In a harmonic triangular lattice with bond stiffness $k$, precondition the Hessian $H$ with $P=K\Lambda$, where $\Lambda$ is the connectivity Laplacian and $K$ a chosen scale. Bond geometry confines the eigenvalues of $P^{-1}H$ to between $k/4K$ and $3k/4K$, whatever the cell length. A descent step $\alpha$ multiplies each error mode by $1-\alpha\mu$, with $\mu$ its eigenvalue, so only the ratio $\alpha k/K$ matters and every boundary is a ray from the origin.

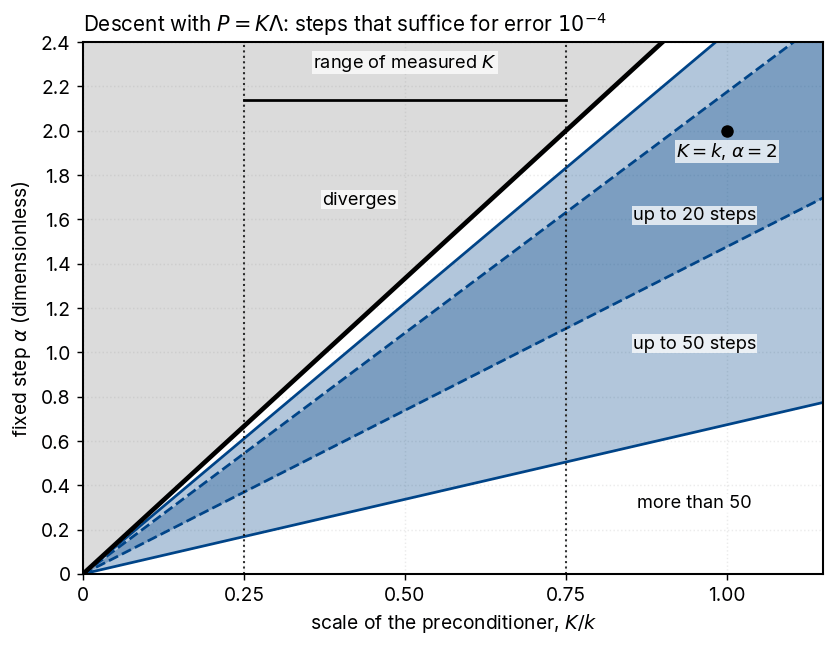

The stiff end sets the black line: there $1-3\alpha k/4K=-1$, and the error flips sign without shrinking. It also sets the upper edge of each blue wedge; the slow decay of the soft end sets the lower edge.

If $k$ is known, take $\alpha=2K/k$, which at least halves the energy-norm error per step.

If $K$ comes from one trial displacement, it may lie anywhere between the dotted lines, and a preset $\alpha$ must work at both. Look for a horizontal line that stays blue all the way across: the left crossing caps $\alpha$, the right one sets its floor. No such line stays inside the dark wedge. Within the window that remains, equalizing the worst factors at the two ends, $3\alpha-1=1-\alpha/3$, gives $\alpha=0.6$. The factor is then 0.8, and 42 steps suffice for any $K$ in the range.